# A thin metal film with one ideal face

## The problem

A model metal film has thickness $d$ = 10 nm. Its lower face is ideal: it reflects every electron specularly. Its upper face has specularity $p$ = 0.4. The metal is described by two assumed bulk parameters, a mean free path $\lambda$ = 40 nm and a resistivity $\rho_0$ = 20 nΩ m. A uniform electric field lies in the plane of the film.

Find

1. the ratio $\bar\sigma/\sigma_0$ of the film's mean conductivity to the bulk conductivity $\sigma_0=1/\rho_0$,
2. the film resistivity $\rho=1/\bar\sigma$,
3. the sheet resistance $R_s=\rho/d$.

**Premises.** The electrons form a degenerate gas with a spherical Fermi surface and obey the Boltzmann equation with one relaxation time $\tau$. The mean free path is $\lambda=v_F\tau$, the same at every depth. At a face of specularity $p$, a fraction $p$ of the arriving electrons keeps its in-plane velocity and reverses its normal velocity. The rest leaves with the equilibrium distribution. The number $p$ does not depend on angle. These are the premises of Fuchs–Sondheimer theory.

> **Predict first.** One face does no harm to the current. Which film with two *equal* faces would have the same mean conductivity: one of thickness $d/2$, $d$ or $2d$? Write down your choice before reading on.

## Step 1: reduce the transport equation

Let $z$ run from the ideal face at $z=0$ to the other face at $z=d$. The field $E$ points along $x$, and the electron charge is $-e$. Write the distribution as $f_0+g$, where $f_0$ is the equilibrium part. To first order in $E$, the steady state obeys

$$v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}=eE\,v_x\frac{\partial f_0}{\partial\varepsilon}.$$

In the bulk $g$ does not depend on $z$, so $g_\infty=eE\tau v_x\,\partial f_0/\partial\varepsilon$. Set $g=g_\infty\varphi$ and $v_z=v_Fu$, where $u$ is the cosine of the angle to the $z$ axis. Dividing by $g_\infty/\tau$ leaves

$$\lambda u\,\frac{\partial\varphi}{\partial z}+\varphi=1 .$$

The dimensionless $\varphi(z,u)$ tells what share of its bulk response a group of electrons has at depth $z$.

The current weights $\varphi$ with $v_x^2$. Averaged over the azimuth, $v_x^2$ equals $v_F^2(1-u^2)/2$. Normalising to the bulk value $\varphi=1$ gives

$$\frac{\sigma(z)}{\sigma_0}=\frac34\int_{-1}^{1}(1-u^2)\,\varphi(z,u)\,du .$$

> **Pause.** What do the two faces demand of $\varphi$? Recall that specular reflection leaves $v_x$ alone, and that electrons which leave in equilibrium have $g=0$.

For $0<u\le1$ the conditions are

$$\varphi(0,u)=\varphi(0,-u),\qquad \varphi(d,-u)=p\,\varphi(d,u).$$

The first belongs to the ideal face. In the second, the electrons moving down from the upper face carry the fraction $p$ of what arrived there.

## Step 2: unfold the film

Replace the ideal face by a mirror image. Define a function on the doubled interval $-d\le z\le d$:

$$\Phi(z,u)=\begin{cases}\varphi(z,u), & 0\le z\le d,\\ \varphi(-z,-u), & -d\le z<0.\end{cases}$$

> **Pause.** Three things must hold if $\Phi$ is to describe a real film of thickness $2d$. Can you name them?

**The transport equation.** For $z<0$ the derivative with respect to $z$ brings a minus sign, which turns $u$ into $-u$. The equation for $\Phi(z,u)$ is then the one that $\varphi$ satisfies at depth $-z$ and direction $-u$.

**Continuity at $z=0$.** The two pieces meet if $\varphi(0,u)=\varphi(0,-u)$. This is the condition at the ideal face.

**The outer faces.** At $z=d$ the old condition remains. At $z=-d$, for $u>0$,

$$\Phi(-d,u)=\varphi(d,-u)=p\,\varphi(d,u)=p\,\Phi(-d,-u),$$

which is the condition for a face of specularity $p$.

So $\Phi$ solves the problem of a film of thickness $2d$ with specularity $p$ on both faces. The solution is unique. The difference of two solutions obeys the equation without its source, so each crossing multiplies it by $e^{-2d/(\lambda u)}$ and each reflection by $p$. After a round trip it must equal itself times $p^2e^{-4d/(\lambda u)}$. That factor is smaller than 1, so the difference vanishes.

The weight $1-u^2$ is even in $u$. The two halves of the doubled film therefore have equal mean conductivities, and

$$\boxed{\;\bar\sigma(d;\,p,1)=\bar\sigma(2d;\,p,p)\;}$$

This is the mirror theorem. No step restricted $d/\lambda$, so under the stated premises it holds at any positive $d/\lambda$. If you chose $2d$ at the start, your prediction was right.

## Step 3: solve the symmetric film

For $u>0$ the transport equation in the doubled film has the solution

$$\Phi(z,u)=1-A\,e^{-(z+d)/(\lambda u)} .$$

> **Pause.** Only $A$ is missing. Which symmetry gives you $\Phi(-d,-u)$ without solving for the downward electrons?

The mirror symmetry gives $\Phi(-d,-u)=\Phi(d,u)$. With

$$\kappa=\frac{2d}{\lambda},$$

the condition at $z=-d$ becomes $1-A=p\,(1-A\,e^{-\kappa/u})$. Hence

$$A=\frac{1-p}{1-p\,e^{-\kappa/u}} .$$

The mean of $\Phi$ over the thickness $2d$ is $1-A\,(u/\kappa)(1-e^{-\kappa/u})$. Upward and downward electrons contribute equally, so the prefactor $3/4$ becomes $3/2$ on the range $0<u<1$:

$$\frac{\bar\sigma}{\sigma_0}=1-\frac{3(1-p)}{2\kappa}\,J,\qquad
J=\int_0^1(u-u^3)\,\frac{1-e^{-\kappa/u}}{1-p\,e^{-\kappa/u}}\,du .$$

## Step 4: put in the numbers

> **Pause.** Which length enters $\kappa$, and which length will enter $R_s$?

The doubled thickness enters $\kappa$:

$\kappa$ = 2 × 10 nm / 40 nm = 0.500.

Numerical integration gives $J$ = 0.1840. You can also reach this value by a series. Expanding the fraction in powers of $e^{-\kappa/u}$ gives

$$J=\frac14-(1-p)\sum_{n=1}^{\infty}p^{\,n-1}\left[E_3(n\kappa)-E_5(n\kappa)\right],\qquad E_m(x)=\int_0^1u^{m-2}e^{-x/u}\,du .$$

The terms up to $n=3$ give $J\approx$ 0.1845.

The conductivity ratio follows:

$\bar\sigma/\sigma_0$ = 1 − [3 × (1 − 0.4) / (2 × 0.500)] × 0.1840 = 0.669.

The resistivity is

$\rho$ = 20 nΩ m / 0.669 = 29.9 nΩ m.

For the sheet resistance, use the thickness of the film that exists, $d$. Since 1 nΩ m = 1 Ω nm,

$R_s$ = 29.9 Ω nm / 10 nm = 2.99 Ω per square.

The doubled film has the same resistivity but twice the thickness. Its sheet resistance is 1.50 Ω per square, half as large. The theorem equates conductivities, not sheet resistances.

## Step 5: check without the mirror

Now solve the original film directly. For $u>0$ put

$$\varphi(z,u)=1-a\,e^{-z/(\lambda u)},\qquad \varphi(z,-u)=1-b\,e^{-(d-z)/(\lambda u)},\qquad s=e^{-d/(\lambda u)} .$$

> **Pause.** Insert these forms into the two face conditions. What do you get for $a$ and $b$?

The ideal face requires $a=sb$. The other face requires $1-b=p(1-sa)$. Therefore

$$b=\frac{1-p}{1-ps^2},\qquad a=\frac{(1-p)\,s}{1-ps^2}.$$

Averaging over $z$ and over the two directions gives

$$1-\frac{\lambda u}{2d}(a+b)(1-s)=1-\frac{\lambda u}{2d}\,\frac{(1-p)(1-s^2)}{1-ps^2}.$$

Because $s^2=e^{-\kappa/u}$, this is the mean of $\Phi$ found in Step 3. The two routes agree for every direction $u$, before any integration.

The direct solution also shows where the current flows:

$$\frac{\sigma(z)}{\sigma_0}=1-\frac32\int_0^1(1-u^2)\,b\,s\,\cosh\!\left(\frac{z}{\lambda u}\right)du .$$

The hyperbolic cosine grows with $z$, so the local conductivity falls from the ideal face to the other one. In the model film it drops from 0.701 $\sigma_0$ at $z=0$ to 0.579 $\sigma_0$ at $z=d$.

The plot below shows this profile together with its mirror image at $z<0$, for $d$ = 10 nm, $p$ = 0.4 and $\lambda$ = 40 nm. The real film lies to the right of the ideal face. The curve crosses that face smoothly at its maximum, and its two halves are mirror images, so the real film and the doubled film share the mean 0.669 $\sigma_0$.

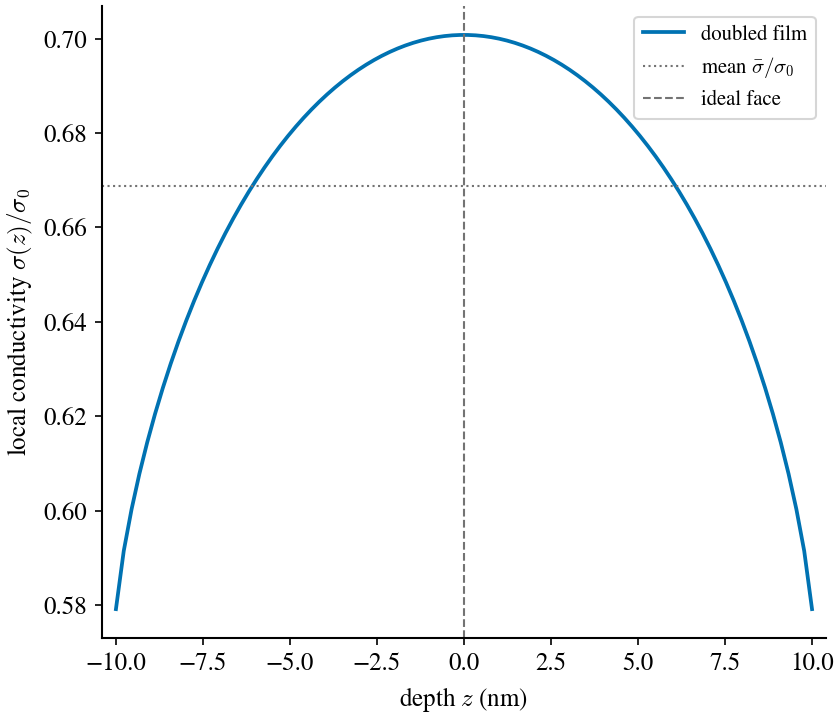

## Step 6: test a tempting shortcut

> **Predict.** Suppose you keep the thickness $d$ and give both faces the mean specularity $\bar p=(1+p)/2$, here 0.700. Will the conductivity come out too high, too low or right?

Compare the losses at one value of $u$. The mirror theorem and the shortcut give, respectively,

$$\frac{\lambda u}{2d}\,\frac{(1-p)(1-s^2)}{1-ps^2}\qquad\text{and}\qquad\frac{\lambda u}{2d}\,\frac{(1-p)(1-s)}{1-\bar p s}.$$

The ratio of the first to the second is

$$\frac{(1+s)(1-\bar p s)}{1-ps^2}=1+\frac{(1-p)\,s(1-s)}{2(1-ps^2)} .$$

For $p<1$ and $0<s<1$ this exceeds 1. The shortcut loses too little current in every direction, so its conductivity is too high.

A second error is to forget the ideal face and give both faces the specularity $p$ at thickness $d$. The table compares the three calculations for the model film.

| Symmetric film used | $\bar\sigma/\sigma_0$ | $\rho$ in nΩ m |
|---|---:|---:|
| thickness $2d$, specularity $p$ (mirror theorem) | 0.669 | 29.9 |
| thickness $d$, specularity $\bar p$ | 0.692 | 28.9 |
| thickness $d$, specularity $p$ | 0.518 | 38.6 |

## Answer

For the model film with the assumed bulk parameters,

- $\bar\sigma/\sigma_0$ = 0.669,
- $\rho$ = 29.9 nΩ m,
- $R_s$ = 2.99 Ω per square.